# Power to failure of a MESFET gate finger under a single pulse

A rectangular pulse of constant power heats a box of sides $a>b>c$. The box lies in an unbounded, uniform solid with thermal conductivity $k$, heat capacity per volume $s$ and diffusivity $D=k/s$, all constant. The power $P$ is spread evenly over the box from $t=0$ on. Failure is defined as the moment when the temperature rise at the centre of the box reaches $\Delta T$.

The heat equation is linear, so the rise at the centre is proportional to $P$. It can be written as

$$\theta(t)=\frac{P}{s\,abc}\,F(t),\qquad P_f(t)=\frac{s\,abc\,\Delta T}{F(t)} .$$

$F(t)$ has the unit of time. It is the duration for which the box, if it lost no heat, would have to be heated to reach the same temperature.

## The result

Define one diffusion time per side:

$$t_i=\frac{i^2}{4\pi D},\qquad i=a,b,c .$$

For well separated sides, $c\ll b\ll a$, the failure power follows four laws, with $\gamma$ Euler's constant:

| Pulse width | Failure power $P_f$ |
|---|---|
| $t\ll t_c$ | $\dfrac{s\,abc\,\Delta T}{t}$ |
| $t_c\ll t\ll t_b$ | $\dfrac{ab\sqrt{\pi k s}\,\Delta T}{\sqrt t-\frac{\pi}{4}\sqrt{t_c}}$ |
| $t_b\ll t\ll t_a$ | $\dfrac{4\pi k a\,\Delta T}{\ln(t/t_b)+2+\ln(4/\pi)-\gamma-\frac{\pi c}{2b}}$ |
| $t\gg t_a$ | $\dfrac{2\pi k a\,\Delta T}{\ln(a/b)+1+\ln 2-\frac{\pi c}{4b}-\sqrt{t_a/t}}$ |

The power falls first as $1/t$, then nearly as $t^{-1/2}$, then as the inverse of a constant plus a logarithm, and it finally tends to a constant. The two routes below each give all four laws, including the constants.

## Route 1: add up heat pulses in time

**Step 1: the integral.** A unit of heat released at a point spreads, after a time $\tau$, into the temperature profile

$$\frac{1}{s(4\pi D\tau)^{3/2}}\,e^{-r^2/4D\tau}.$$

This Gaussian is a product of three one-dimensional factors. Integrating one factor over its side of the box gives

$$\int_{-a/2}^{a/2}\frac{e^{-x^2/4D\tau}}{\sqrt{4\pi D\tau}}\,dx=\operatorname{erf}\frac{a}{4\sqrt{D\tau}}=g(\tau/t_a),\qquad g(y)=\operatorname{erf}\frac{\sqrt\pi}{2\sqrt y}.$$

The pulse is a succession of such releases, so

$$F(t)=\int_0^t g(\tau/t_a)\,g(\tau/t_b)\,g(\tau/t_c)\,d\tau .$$

The function $g$ has two simple limits. For $y\ll1$ it equals 1 up to a term of order $e^{-\pi/4y}$. For $y\gg1$ it is $y^{-1/2}$ with a relative correction of order $1/y$. The two limiting forms cross at $y=1$, which is why $t_i$ carries the factor $4\pi$. The integrals below use the derivative

$$g'(y)=-\tfrac12\,y^{-3/2}e^{-\pi/4y}.$$

**Step 2: $t\ll t_c$.** All three factors are 1, so $F=t$. This is the first law.

**Step 3: $t_c\ll t\ll t_b$.** The factors for $a$ and $b$ are still 1. With $Y=t/t_c$, integration by parts gives

$$\int_0^Y g\,dy=Y g(Y)+\tfrac12\int_0^Y y^{-1/2}e^{-\pi/4y}\,dy .$$

For large $Y$ the first term tends to $\sqrt Y$. In the second, write the exponential as $1-(1-e^{-\pi/4y})$. The 1 gives $\sqrt Y$. The rest gives $-\tfrac12J$, and the substitution $y=1/w^2$ yields

$$J=\int_0^\infty y^{-1/2}\left(1-e^{-\pi/4y}\right)dy=2\int_0^\infty\frac{1-e^{-\pi w^2/4}}{w^2}\,dw=\pi .$$

Hence

$$F=2\sqrt{t_c t}-\tfrac{\pi}{2}t_c .$$

Since $\sqrt{t_c}=c/(2\sqrt{\pi D})$, this is the second law.

**Step 4: $t_b\ll t\ll t_a$.** Split the factor for $c$ into $\sqrt{t_c/\tau}$ and a remainder. By Step 3 the remainder integrates to $-\tfrac{\pi}{2}t_c$. For $\tau\gg t_c$ the remainder falls as $\tau^{-3/2}$, so its integral converges at times $\tau\ll t_b$, where the factor for $b$ is 1. The main part needs, with $Y=t/t_b$,

$$\int_0^Y g\,y^{-1/2}dy=2\sqrt Y g(Y)+\int_0^Y e^{-\pi/4y}\frac{dy}{y}\;\to\;2+E_1\!\left(\frac{\pi}{4Y}\right),$$

where $E_1$ is the exponential integral. For small argument $E_1(x)\to-\gamma-\ln x$. Therefore

$$F=\sqrt{t_bt_c}\left[\ln\frac{t}{t_b}+2+\ln\frac4\pi-\gamma-\frac{\pi c}{2b}\right].$$

The last term uses $t_c/\sqrt{t_bt_c}=c/b$. With $\sqrt{t_bt_c}=bc/(4\pi D)$ the third law follows.

**Step 5: $t\gg t_a$.** First find $F(\infty)$. Choose a time $t_*$ with $t_b\ll t_*\ll t_a$. Up to $t_*$, Step 4 applies. Beyond it the factors for $b$ and $c$ have their long-time form, and the contribution is

$$\sqrt{t_bt_c}\int_{t_*/t_a}^\infty g(y)\frac{dy}{y}.$$

For a small lower limit $\varepsilon$, integration by parts and $y=1/w^2$ give

$$\int_\varepsilon^\infty g\frac{dy}{y}\to-\ln\varepsilon-2\int_0^\infty \ln w\;e^{-\pi w^2/4}dw=-\ln\varepsilon+\gamma+\ln\pi .$$

The time $t_*$ cancels in the sum, and so do $\gamma$ and $\ln\pi$:

$$F(\infty)=\sqrt{t_bt_c}\left[2\ln\frac ab+2+2\ln2-\frac{\pi c}{2b}\right].$$

A finite pulse lacks the tail after $t$, where all three factors have their long-time form:

$$\int_t^\infty\sqrt{t_at_bt_c}\;\tau^{-3/2}d\tau=2\sqrt{t_bt_c}\,\sqrt{t_a/t}.$$

Subtracting it gives the fourth law.

## Route 2: solve for a plane, a line and a point source

This route transforms the heat equation from time to a rate variable $p$ by the Laplace transform, marked by a tilde. With $q=P/(abc)$ inside the box and zero outside,

$$s\,p\,\tilde\theta=k\nabla^2\tilde\theta+\frac{q}{p},\qquad \kappa=\sqrt{p/D}.$$

Heat from a distance $r$ is damped by $e^{-\kappa r}$. A pulse width $t$ corresponds to $p\sim1/t$, so sides much longer than $\sqrt{Dt}$ can be taken as infinite. The box then acts in turn as a slab, a long bar and a compact source. Expansion at small $p$ gives the late-time terms through four inverse transforms:

| Transform | Function of time |
|---|---|
| $p^{-1}$ | $1$ |
| $p^{-3/2}$ | $2\sqrt{t/\pi}$ |
| $p^{-1/2}$ | $1/\sqrt{\pi t}$ |
| $-p^{-1}\ln p$ | $\ln t+\gamma$ |

**Slab: $t\ll t_b$.** Only the coordinate $z$ across the thickness $c$ matters. Inside, $\tilde\theta=q/(sp^2)-A\cosh\kappa z$. Outside, $\tilde\theta=B\,e^{-\kappa(|z|-c/2)}$. Continuity of temperature and heat flux at $|z|=c/2$ requires

$$\frac{q}{sp^2}-A\cosh\frac{\kappa c}2=B,\qquad A\sinh\frac{\kappa c}{2}=B .$$

Eliminating $B$ gives $A=\dfrac{q}{sp^2}e^{-\kappa c/2}$, so at the centre

$$\tilde\theta(0)=\frac{q}{sp^2}\left(1-e^{-\kappa c/2}\right).$$

For $t\ll t_c$ the exponential drops out and $\theta=qt/s$. This is the first law.

For $t\gg t_c$ expand the exponential to second order:

$$\tilde\theta(0)=\frac qs\left[\frac{c}{2\sqrt D}\,p^{-3/2}-\frac{c^2}{8D}\,p^{-1}+\dots\right].$$

Inversion gives

$$F=c\sqrt{\frac{t}{\pi D}}-\frac{c^2}{8D}=2\sqrt{t_ct}-\frac\pi2t_c ,$$

which is the second law.

**Bar: $t_b\ll t\ll t_a$.** Cut the bar into parallel lines. A line at distance $\rho$ with power $P'$ per length contributes

$$\tilde\theta=\frac{P'}{2\pi k\,p}K_0(\kappa\rho),\qquad K_0(x)\to-\ln\frac x2-\gamma\quad(x\to0),$$

where $K_0$ is the modified Bessel function. Inserting $\kappa=\sqrt{p/D}$ and inverting gives

$$\theta=\frac{P'}{4\pi k}\left[\ln\frac{4Dt}{\rho^2}-\gamma\right].$$

Now average $\ln\rho^2$ over the cross-section, seen from its centre. Along the side $b$, at height $z$,

$$\frac1b\int_{-b/2}^{b/2}\ln(x^2+z^2)\,dx=\ln\!\left(\frac{b^2}{4}+z^2\right)-2+\frac{4|z|}{b}\arctan\frac{b}{2|z|}.$$

For $|z|\ll b$ the arctangent tends to $\pi/2$. The mean of $|z|$ over the thickness is $c/4$, so to first order in $c/b$

$$\langle\ln\rho^2\rangle=2\ln\frac b2-2+\frac{\pi c}{2b}.$$

With $P'=P/a$ and $16Dt/b^2=(4/\pi)\,t/t_b$ the rise becomes

$$\theta=\frac{P}{4\pi ka}\left[\ln\frac t{t_b}+2+\ln\frac4\pi-\gamma-\frac{\pi c}{2b}\right],$$

which is the third law.

**Compact source: $t\gg t_a$.** A point at distance $r$ contributes in proportion to $e^{-\kappa r}/r$. Averaged over the box and expanded at small $\kappa$,

$$\tilde\theta=\frac{P}{4\pi k\,p}\left[\left\langle\frac1r\right\rangle-\kappa+\dots\right]\;\Rightarrow\;\theta=\frac{P}{4\pi k}\left[\left\langle\frac1r\right\rangle-\frac{1}{\sqrt{\pi Dt}}\right].$$

The first term is the steady state. Averaging along the long side gives

$$\frac1a\int_{-a/2}^{a/2}\frac{dx}{\sqrt{x^2+\rho^2}}=\frac2a\operatorname{arsinh}\frac{a}{2\rho}\;\to\;\frac1a\left(2\ln a-\ln\rho^2\right)\qquad(\rho\ll a).$$

The average of $\ln\rho^2$ is known from the bar. Since $a/\sqrt{\pi Dt}=2\sqrt{t_a/t}$,

$$\theta=\frac{P}{2\pi ka}\left[\ln\frac ab+1+\ln2-\frac{\pi c}{4b}-\sqrt{\frac{t_a}{t}}\right],$$

which is the fourth law.

## What each route assumes

Both routes share these premises:

- $k$ and $s$ do not depend on temperature or position.
- The solid is unbounded, and the power is constant in time and uniform in the box.
- Failure is set by the temperature at the centre alone.
- The four laws need $c\ll b\ll a$ and a pulse width well inside its window.

**Route 1** also needs a source that factorises along three perpendicular axes, as a box does. In return it gives $F(t)$ as one integral for every pulse width and every ratio of sides. The separation of sides enters only when that integral is simplified.

**Route 2** takes sides much longer than $\sqrt{Dt}$ as infinite, so it needs the separation from the start for the second and third laws. It also needs the late-time behaviour to follow term by term from the expansion at small $p$. It does not need a factorising source: the cross-section of a long bar enters the third law only through $\langle\ln\rho^2\rangle$. A bar with another cross-section keeps the logarithmic law and changes its constant.

## One continuous curve on the safe side

The error function obeys $\operatorname{erf}x\le1$ and $\operatorname{erf}x\le2x/\sqrt\pi$ for $x\ge0$. Hence $g(y)$ is at most the smaller of $1$ and $y^{-1/2}$. Putting this bound into the integral of Route 1 overestimates $F$, and so gives a lower bound $P_{\text{safe}}\le P_f$ at every $t$:

| Interval | $P_{\text{safe}}$ |
|---|---|
| $t\le t_c$ | $\dfrac{s\,abc\,\Delta T}{t}$ |
| $t_c\le t\le t_b$ | $\dfrac{ab\sqrt{\pi ks}\,\Delta T}{\sqrt t-\frac12\sqrt{t_c}}$ |
| $t_b\le t\le t_a$ | $\dfrac{4\pi ka\,\Delta T}{\ln(t/t_b)+2-c/b}$ |
| $t\ge t_a$ | $\dfrac{2\pi ka\,\Delta T}{\ln(a/b)+2-\frac{c}{2b}-\sqrt{t_a/t}}$ |

The pieces join without a jump, and they hold for any $a>b>c$. In the second interval the slope on a log-log plot is

$$\frac{d\ln P_{\text{safe}}}{d\ln t}=-\frac{\sqrt t}{2\sqrt t-\sqrt{t_c}} .$$

It starts at $-1$ for $t=t_c$ and moves towards $-\tfrac12$ as $t/t_c$ grows.

## A model gate finger from 10 ns to 100 µs

Consider a model MESFET whose gate finger is 120 µm long. Heat is released under the finger in a strip of assumed width 16 µm and assumed depth $h=$ 1 µm. The semiconductor has an assumed conductivity of 40 W/(m K) and an assumed heat capacity of 2 J/(cm³ K). The finger starts at 300 K and fails at an assumed 900 K. The powers below belong to this model.

The strip lies at the surface, which is taken to pass no heat, above a substrate taken as infinitely deep. Reflecting the substrate in its surface gives an unbounded solid with a box of thickness $c=2h$ and twice the power. No heat crosses the mirror plane, by symmetry. The finger therefore fails at **half** the power $P_f$ of the full box, and the critical point is the centre of the strip at the surface.

The diffusion times are $t_c=$ 15.9 ns, $t_b=$ 1.02 µs and $t_a=$ 57.3 µs, so the pulse range covers all four windows. The full integral is evaluated with $\tau=t\,e^{-w}$, which turns it into

$$F(t)=t\int_0^\infty e^{-w}\prod_{i=a,b,c}\operatorname{erf}\!\left(\frac{\sqrt\pi}{2}\sqrt{\frac{t_i}{t}}\;e^{w/2}\right)dw .$$

| Pulse width | Window law (W) | Full integral (W) | Safe curve (W) |
|---|---|---|---|
| 10 ns | 230 | 239 | 230 |
| 150 ns | 31.7 | 30.6 | 28.2 |
| 8 µs | 5.13 | 5.07 | 4.60 |
| 100 µs | 3.17 | 3.13 | 2.83 |

At these four pulse widths each window law agrees with the full integral within 5 percent, and the safe curve lies below it. For ever longer pulses the fourth law tends to 2.51 W. A steady power below this level does not bring the model finger to its failure temperature, within the accuracy of that law.

The safe curve is compared with the full integral for pulse widths from 1 ns to 1 ms, with the finger's dimensions, material constants and temperatures held at the values above. The two curves merge for the shortest pulses, and for longer ones the safe curve runs slightly below the full integral. Both flatten as the pulse grows longer, and the full integral approaches the steady limit of the fourth law, 2.51 W, from above.

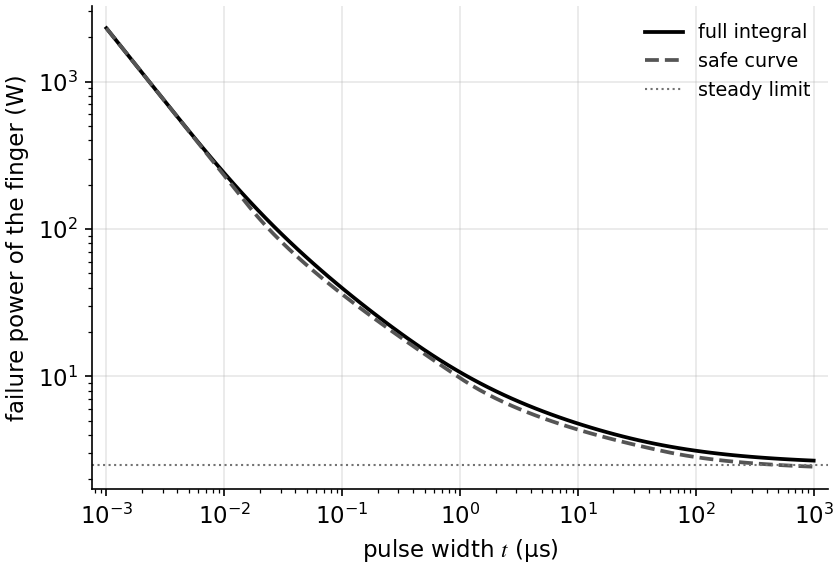

